\section*{Overlay threshold for a bimodal gap distribution}

\subsection*{Problem}

A line grating is made by a litho-freeze-litho-etch sequence. The second set of lines is displaced from its intended position by an overlay error $d$. The gaps between neighbouring lines are measured and pooled in one histogram.

\begin{enumerate}
\item[(a)] Show that the gaps form two Gaussian populations with a common standard deviation $s$ and with means shifted by $+d$ and $-d$.
\item[(b)] Find the pooled probability density, its variance and its fourth cumulant.
\item[(c)] Find the condition under which this density has two peaks.
\item[(d)] Find the shape of the peak at the threshold, and the positions of the peaks and the depth of the valley above it.
\item[(e)] Find the overlay error that gives a valley of prescribed depth, and carry the threshold over to a histogram with bins of finite width.
\item[(f)] Evaluate the results for $s=1.5$~nm and $d=1.5$~nm.
\end{enumerate}

\subsection*{Premises and conventions}

\begin{enumerate}
\item[P1.] Positions are measured across the lines and increase to the right. The first exposure prints lines A of mean width $w_A$ with centres at $nP$, where $n$ is an integer and $P$ is the pitch of one exposure. The freeze step fixes these lines. The second exposure prints lines B of mean width $w_B$ with centres at $nP+P/2+d$. The widths are those of the final, etched pattern.
\item[P2.] The overlay error $d$ has one value over the whole sampled region. It is positive when the B lines are displaced to the right.
\item[P3.] Each edge is displaced from its mean position by a Gaussian random amount of zero mean. The standard deviation is $\sigma_A$ for the edges of A lines and $\sigma_B$ for the edges of B lines, and at least one of the two is nonzero. The two edges that bound a gap fluctuate independently.
\item[P4.] A gap is the position of its right boundary minus the position of its left boundary, and is treated as a variable on the whole real line. The sample contains equally many gaps to the right and to the left of A lines, pooled without a record of their kind.
\item[P5.] A peak is a strict local maximum of the probability density. A density with two peaks is called bimodal. The bins of a histogram are contiguous and of equal width, and statements about a histogram refer to the expected counts in its bins.
\end{enumerate}

Angle brackets denote expectation values.

\subsection*{(a) The two gap populations}

Consider first the gap to the right of the A line with index $n$. Its left boundary is the right edge of that line, at $nP+w_A/2+e_A$. Its right boundary is the left edge of the next B line, at $nP+P/2+d-w_B/2+e_B$. Here $e_A$ and $e_B$ are the random edge displacements of P3. Subtraction gives
\begin{equation}
G_+=g_0+d+(e_B-e_A),\qquad g_0=\frac{P-w_A-w_B}{2}.
\label{eq:gplus}
\end{equation}

The following gap runs from the right edge of the same B line, at $nP+P/2+d+w_B/2+e_B'$, to the left edge of the next A line, at $(n+1)P-w_A/2+e_A'$. Therefore
\begin{equation}
G_-=g_0-d+(e_A'-e_B').
\label{eq:gminus}
\end{equation}

The overlay error lengthens one kind of gap by the amount by which it shortens the other, so the two means are $2|d|$ apart. The line widths enter both gaps through the same sum $w_A+w_B$. A difference between $w_A$ and $w_B$ therefore does not separate the two means.

The difference of two independent Gaussian variables is Gaussian, and its variance is the sum of their variances. Each gap is bounded by one A edge and one B edge, so both kinds of gap have the variance
\begin{equation}
s^2=\sigma_A^2+\sigma_B^2>0 ,
\label{eq:s}
\end{equation}
whether or not $\sigma_A$ equals $\sigma_B$. The two populations are thus Gaussian, with means $g_0+d$ and $g_0-d$ and a common standard deviation $s$.

\subsection*{(b) The pooled density and its moments}

Let $x=G-g_0$ be the deviation of a gap $G$ from $g_0$. By P4 a gap drawn at random from the pool belongs to either population with probability $1/2$. The law of total probability gives the density
\begin{equation}
f(x)=\frac{1}{2s\sqrt{2\pi}}\left[\exp\left(-\frac{(x-d)^2}{2s^2}\right)+\exp\left(-\frac{(x+d)^2}{2s^2}\right)\right].
\label{eq:f}
\end{equation}
Each of the two terms integrates to $1/2$, so $f$ is normalised. Reversing the sign of $x$ or of $d$ interchanges the terms. The density is therefore even in $x$, and it carries no information on the sign of $d$.

To find the moments, write
\begin{equation}
x=\eta d+sz ,
\label{eq:rep}
\end{equation}
where $\eta=\pm1$ labels the population and $z$ is a standard Gaussian variable. The distribution of $z$ is the same for both values of $\eta$, so $z$ and $\eta$ are independent. We have $\langle\eta\rangle=0$ and $\eta^2=1$. The standard Gaussian has $\langle z\rangle=\langle z^3\rangle=0$, $\langle z^2\rangle=1$ and $\langle z^4\rangle=3$.

It follows that $\langle x\rangle=0$: the pooled mean gap is $g_0$ for any overlay error. Squaring (\ref{eq:rep}) and averaging gives the pooled variance
\begin{equation}
V=\langle x^2\rangle=d^2+2ds\,\langle\eta\rangle\langle z\rangle+s^2\langle z^2\rangle=s^2+d^2 .
\label{eq:var}
\end{equation}
No restriction on $d$ was used, so (\ref{eq:var}) holds whether the density has one peak or two.

In the binomial expansion of the fourth power of (\ref{eq:rep}), the terms with odd powers of $z$ average to zero. The remaining terms are
\begin{equation}
\langle x^4\rangle=d^4+6d^2s^2\langle z^2\rangle+s^4\langle z^4\rangle=3(s^2+d^2)^2-2d^4 .
\label{eq:m4}
\end{equation}
For a variable of zero mean the fourth cumulant is $\kappa_4=\langle x^4\rangle-3\langle x^2\rangle^2$, and the excess kurtosis is defined as $\gamma=\kappa_4/V^2$. By (\ref{eq:var}) and (\ref{eq:m4}),
\begin{equation}
\kappa_4=-2d^4,\qquad \gamma=-2\left(\frac{d^2}{s^2+d^2}\right)^2 .
\label{eq:kurt}
\end{equation}
A Gaussian has $\kappa_4=0$, so the pooled density is not Gaussian for any $d\neq0$. Equations (\ref{eq:var}) and (\ref{eq:kurt}) can be inverted:
\begin{equation}
|d|=\left(-\frac{\kappa_4}{2}\right)^{1/4},\qquad s^2=V-\left(-\frac{\kappa_4}{2}\right)^{1/2}.
\label{eq:invert}
\end{equation}
The moments of the pooled density thus determine $|d|$ and $s$ separately, regardless of the number of peaks.

\subsection*{(c) The number of peaks}

\paragraph{Reduction to one parameter.}
Introduce the dimensionless quantities
\begin{equation}
u=\frac{x}{s},\qquad a=\frac{|d|}{s},\qquad h(u)=s\,f(su).
\label{eq:scale}
\end{equation}
This change of scale preserves the number of peaks. In (\ref{eq:f}) expand $(u\mp a)^2=u^2\mp2au+a^2$ and take out the common factor. The remaining exponentials combine as $e^{au}+e^{-au}=2\cosh(au)$, and so
\begin{equation}
h(u)=\frac{1}{\sqrt{2\pi}}\exp\left(-\frac{u^2+a^2}{2}\right)\cosh(au).
\label{eq:h}
\end{equation}

The product rule gives
\begin{equation}
h'(u)=h(u)\,q(u),\qquad q(u)=a\tanh(au)-u .
\label{eq:q}
\end{equation}
Because $h$ is positive, $h'$ has the sign of $q$. The function $q$ is odd and $q(0)=0$, so the centre is a stationary point for every $a$. By symmetry it suffices to find the sign of $q$ for $u>0$. For this we need
\begin{equation}
q'(u)=\frac{a^2}{\cosh^2(au)}-1,\qquad q''(u)=-\frac{2a^3\tanh(au)}{\cosh^2(au)} .
\label{eq:dq}
\end{equation}

Differentiating (\ref{eq:q}) once more and setting $u=0$ gives the curvature at the centre,
\begin{equation}
h''(0)=h(0)\,q'(0)=(a^2-1)\,h(0).
\label{eq:curv}
\end{equation}
The centre is a maximum for $a<1$ and a minimum for $a>1$. Equation (\ref{eq:curv}) leaves the case $a=1$ undecided and does not count the stationary points away from the centre. Both questions are settled by the sign of $q$ on the whole half-line.

\paragraph{The case $0\le a\le1$.}
If $a=0$, then $q'=-1$. If $0<a\le1$, then $\cosh(au)>1$ for $u>0$, and (\ref{eq:dq}) gives $q'(u)<a^2-1\le0$. In both cases $q$ decreases strictly from $q(0)=0$, so that
\begin{equation}
q(u)<0\qquad\mbox{for all } u>0 .
\label{eq:neg}
\end{equation}
Hence $h$ falls strictly for $u>0$ and, being even, rises strictly for $u<0$. The density has a single peak, at $u=0$. The boundary value $a=1$ belongs to this case.

\paragraph{The case $a>1$.}
By (\ref{eq:dq}), $q''<0$ for $u>0$. The slope $q'$ therefore decreases strictly, from the positive value $a^2-1$ at the origin towards $-1$ at infinity, and passes through zero once, at a point $u_1$. The function $q$ rises from zero to a positive value at $u_1$ and falls strictly beyond it. At $u=a$ it is negative, because
\begin{equation}
q(a)=a\left[\tanh(a^2)-1\right]<0 .
\label{eq:qa}
\end{equation}
By the intermediate value theorem $q$ has a zero $u_m$ between $u_1$ and $a$. Since $q$ is positive up to $u_1$ and falls strictly afterwards, it has no other positive zero. This zero satisfies
\begin{equation}
u_m=a\tanh(au_m),\qquad 0<u_m<a .
\label{eq:mode}
\end{equation}
The density rises on $0<u<u_m$ and falls for $u>u_m$. With the mirror image on the negative side, it has two peaks of equal height at $\pm u_m$, separated by a minimum at the centre.

\paragraph{The threshold.}
The two cases cover all values of $a$. In the original variables,
\begin{equation}
\mbox{the pooled density has two peaks if and only if}\quad |d|>s .
\label{eq:threshold}
\end{equation}
Equivalently, the distance $2|d|$ between the population means must exceed $2s$. By (\ref{eq:var}) this is the condition that the overlay term $d^2$ supplies more than half of the pooled variance. By (\ref{eq:kurt}) it is also the condition $\gamma<-1/2$ for densities of the form (\ref{eq:f}).

\subsection*{(d) Shape at and above the threshold}

\paragraph{The flat top.}
Integrating the series $\tanh y=y-y^3/3+O(y^5)$ gives $\ln\cosh y=y^2/2-y^4/12+O(y^6)$. Inserting this in the logarithm of (\ref{eq:h}) yields
\begin{equation}
\ln\frac{h(u)}{h(0)}=-\frac{u^2}{2}+\ln\cosh(au)=\frac{a^2-1}{2}\,u^2-\frac{a^4}{12}\,u^4+O(u^6).
\label{eq:series}
\end{equation}
At $a=1$ the quadratic term vanishes, and exponentiation gives
\begin{equation}
f(x)=f(0)\left[1-\frac{x^4}{12s^4}+O\left(\frac{x^6}{s^6}\right)\right]\qquad(|d|=s).
\label{eq:flat}
\end{equation}
The single peak at the threshold has zero curvature, and the density falls away from it with the fourth power of the distance.

\paragraph{Positions of the peaks.}
For $a>1$, put $t=au_m>0$. Equation (\ref{eq:mode}) becomes $u_m=a\tanh t$. Multiplying it by $a$ gives $t=a^2\tanh t$, and multiplying it by $u_m$ gives $u_m^2=t\tanh t$. The solution of (\ref{eq:mode}) in parametric form is therefore
\begin{equation}
a^2=\frac{t}{\tanh t},\qquad u_m^2=t\tanh t .
\label{eq:param}
\end{equation}
The derivative of the first relation is
\begin{equation}
\frac{\mathrm{d}(a^2)}{\mathrm{d}t}=\frac{\sinh 2t-2t}{2\sinh^2 t}>0 ,
\label{eq:da}
\end{equation}
where the sign follows from $\sinh y>y$ for $y>0$. Also $a^2\to1$ as $t\to0$, and $a^2\to\infty$ as $t\to\infty$. Each $a>1$ thus corresponds to one value of $t$.

The peaks lie at the gap widths $g_0\pm x_m$, with
\begin{equation}
x_m=su_m=|d|\tanh t .
\label{eq:xm}
\end{equation}
Since $\tanh t<1$, the peaks are closer together than the population means. Half the distance between the peaks is therefore smaller than $|d|$, and the ratio $x_m/|d|$ tends to one as $a\to\infty$.

\paragraph{Depth of the valley.}
Define the relative depth of the valley as
\begin{equation}
D=1-\frac{f(0)}{f(x_m)} .
\label{eq:Ddef}
\end{equation}
From (\ref{eq:h}), $f(0)/f(x_m)=\exp(u_m^2/2)/\cosh(au_m)$. With (\ref{eq:param}) this becomes
\begin{equation}
D(t)=1-\frac{\exp\left(\frac{1}{2}\,t\tanh t\right)}{\cosh t}.
\label{eq:D}
\end{equation}
Its dependence on $t$ follows from
\begin{equation}
\frac{\mathrm{d}}{\mathrm{d}t}\ln(1-D)=\frac{\tanh t}{2}+\frac{t}{2\cosh^2t}-\tanh t=-\frac{\sinh 2t-2t}{4\cosh^2t}<0 .
\label{eq:dD}
\end{equation}
At $t=0$, equation (\ref{eq:D}) gives $D=0$. The inequalities $\tanh t<1$ and $\cosh t>e^t/2$ give $1-D<2e^{-t/2}$, so $D\to1$ as $t\to\infty$. Together with (\ref{eq:da}), this shows that the depth grows strictly from zero towards one as $|d|/s$ increases beyond one.

\paragraph{Onset of the splitting.}
Let $\epsilon=a^2-1$ be small and positive. Expanding (\ref{eq:param}) gives $\epsilon=t^2/3+O(t^4)$ and $u_m^2=t^2+O(t^4)$. The first of these inverts to $t^2=3\epsilon+O(\epsilon^2)$. The logarithm of the ratio in (\ref{eq:D}) is
\begin{equation}
\ln(1-D)=\left(\frac{t^2}{2}-\frac{t^4}{6}\right)-\left(\frac{t^2}{2}-\frac{t^4}{12}\right)+O(t^6)=-\frac{t^4}{12}+O(t^6).
\label{eq:lnD}
\end{equation}
Eliminating $t$ leaves
\begin{equation}
\frac{x_m^2}{s^2}=3\epsilon+O(\epsilon^2),\qquad D=\frac{3}{4}\,\epsilon^2+O(\epsilon^3).
\label{eq:onset}
\end{equation}
The peaks move apart as the square root of $\epsilon$, while the valley deepens as its square. Both the depth and its slope with respect to $|d|$ tend to zero as the threshold is approached from above.

\subsection*{(e) A visible valley and finite bins}

\paragraph{Prescribed depth.}
Call the density visibly bimodal when $D\ge D_*$, where $D_*$ is a chosen number between zero and one. Since $D(t)$ increases strictly from zero towards one, the equation $D(t_*)=D_*$ has one positive root. By (\ref{eq:param}) and (\ref{eq:da}), the condition for visible bimodality is then
\begin{equation}
|d|\ge d_*=s\sqrt{\frac{t_*}{\tanh t_*}} .
\label{eq:dstar}
\end{equation}
Because $\tanh t_*<t_*$, the value $d_*$ exceeds $s$ for every such criterion. It tends to $s$ as $D_*\to0$. The ratio $d_*/s$ is fixed by $D_*$ and does not depend on the pitch or the line widths.

\paragraph{Bins of finite width.}
Let the sample contain $N$ gaps, half of each kind. Adding the expected contributions of the two kinds to a bin of width $b$ centred at $x$ gives the expected count $NH(x)$, where
\begin{equation}
H(x)=\int_{x-b/2}^{x+b/2}f(y)\,\mathrm{d}y,\qquad H'(x)=f\left(x+\frac{b}{2}\right)-f\left(x-\frac{b}{2}\right).
\label{eq:H}
\end{equation}
The function $H$ is even because $f$ is even.

Suppose that $|d|\le s$. By part (c), $f$ decreases strictly with the distance from the centre. For $x>0$ the point $x+b/2$ is farther from the centre than $x-b/2$, so $H'(x)<0$. The expected counts are values of $NH$ at equally spaced points, and they therefore rise and then fall without a valley. This holds for any common bin width $b$ and any offset of the grid of bins.

Suppose instead that $|d|>s$. As $b\to0$, the expected count in the bin containing a given point, divided by $Nb$, tends to the density at that point, since $f$ is continuous. Because $f(0)<f(\pm x_m)$, sufficiently narrow bins reproduce the valley. For a finite width, differentiating (\ref{eq:H}) again and using the fact that $f'$ is odd gives
\begin{equation}
H''(0)=2f'\left(\frac{b}{2}\right).
\label{eq:H2}
\end{equation}
By part (c) this is positive for $b<2x_m$ and negative for $b>2x_m$. The bin-averaged density $H/b$ keeps a minimum at the centre when the bin is narrower than the distance between the peaks, and has a maximum there when the bin is wider.

\paragraph{Result.}
Under premises P1 to P5 the pooled gap distribution has mean $g_0$ and variance $s^2+d^2$ for every $d$. It has one peak for $|d|\le s$, with a flat top at $|d|=s$, and two peaks for $|d|>s$. The valley between them reaches a prescribed depth $D_*$ at the overlay error $d_*$ of (\ref{eq:dstar}).

\subsection*{(f) Numerical illustration}

Take litho-freeze-litho-etch lines with $s=1.5$~nm and $d=1.5$~nm. To fix the mean gap, assume a model grating with $P=80$~nm and $w_A=w_B=20$~nm. Equations (\ref{eq:gplus}) and (\ref{eq:gminus}) then give $g_0=20$~nm and population means of 21.5~nm and 18.5~nm.

The ratio $a=|d|/s$ equals 1, so the grating lies on the threshold. Although the population means are 3~nm apart, the pooled density has a single peak, at $g_0$, with the flat top of (\ref{eq:flat}). By part (e), no choice of equal-width bins produces a valley in the expected counts.

From (\ref{eq:var}), the pooled variance and standard deviation are
\begin{equation}
V=4.50\ \mathrm{nm}^2,\qquad \sqrt{V}=\sqrt{2}\,s=2.12\ \mathrm{nm}.
\label{eq:numV}
\end{equation}
Equation (\ref{eq:kurt}) gives $\kappa_4=-10.1\ \mathrm{nm}^4$ and $\gamma=-1/2$. Inserted in (\ref{eq:invert}), these moments return $|d|=1.50$~nm from a distribution with one peak.

The height of the peak follows from (\ref{eq:h}):
\begin{equation}
f(0)=\frac{e^{-1/2}}{s\sqrt{2\pi}}=0.161\ \mathrm{nm}^{-1}.
\label{eq:numf}
\end{equation}
At either population mean the density is $e^{-1/2}\cosh 1=0.936$ times this value. It falls to half the peak value where $e^{-u^2/2}\cosh u=1/2$. The positive root of this equation is $u_h=2.02$, so the full width at half maximum is $2su_h=6.05$~nm. A Gaussian of the same variance has the height $1/\sqrt{2\pi V}=0.188\ \mathrm{nm}^{-1}$ and the full width $2\sqrt{2V\ln2}=5.00$~nm. The pooled peak is thus lower than that Gaussian and wider at half maximum.

Any increase of $|d|$ at this value of $s$ splits the peak. For an assumed visibility criterion $D_*=0.1$, equation (\ref{eq:D}) has the root $t_*=1.25$, and (\ref{eq:dstar}) gives
\begin{equation}
d_*=1.21\,s=1.82\ \mathrm{nm}.
\label{eq:numd}
\end{equation}
At that overlay error the peaks lie, by (\ref{eq:xm}), at 1.54~nm on either side of $g_0$. The given overlay error of 1.5~nm is therefore the largest that leaves a single peak, and it would have to grow by 0.321~nm to open a valley of the prescribed depth.

The overlay error $d$ takes the values $0$, $s$, $d_*$ and $2s$ in the plot of the pooled density $f$ against $x=G-g_0$, with $s=1.5$~nm held fixed. The Gaussian peak at $d=0$ has become a flat top at the threshold $d=s$, and at $d_*=1.82$~nm it has split into two peaks with a shallow valley of relative depth $D_*=0.1$. At $d=2s$ the valley is deep and the peaks lie close to the population means at $x=\pm d$.

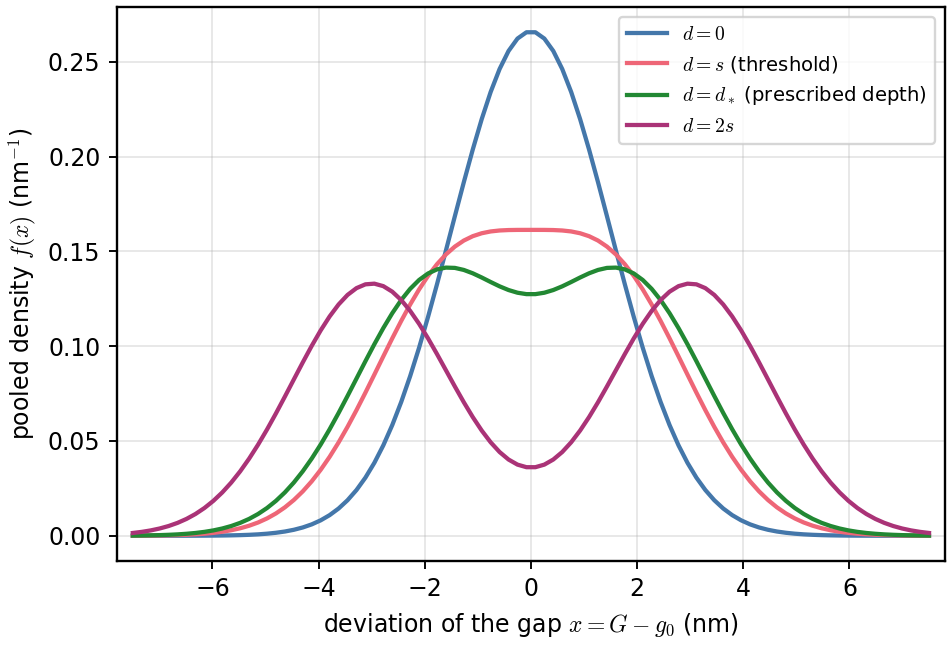

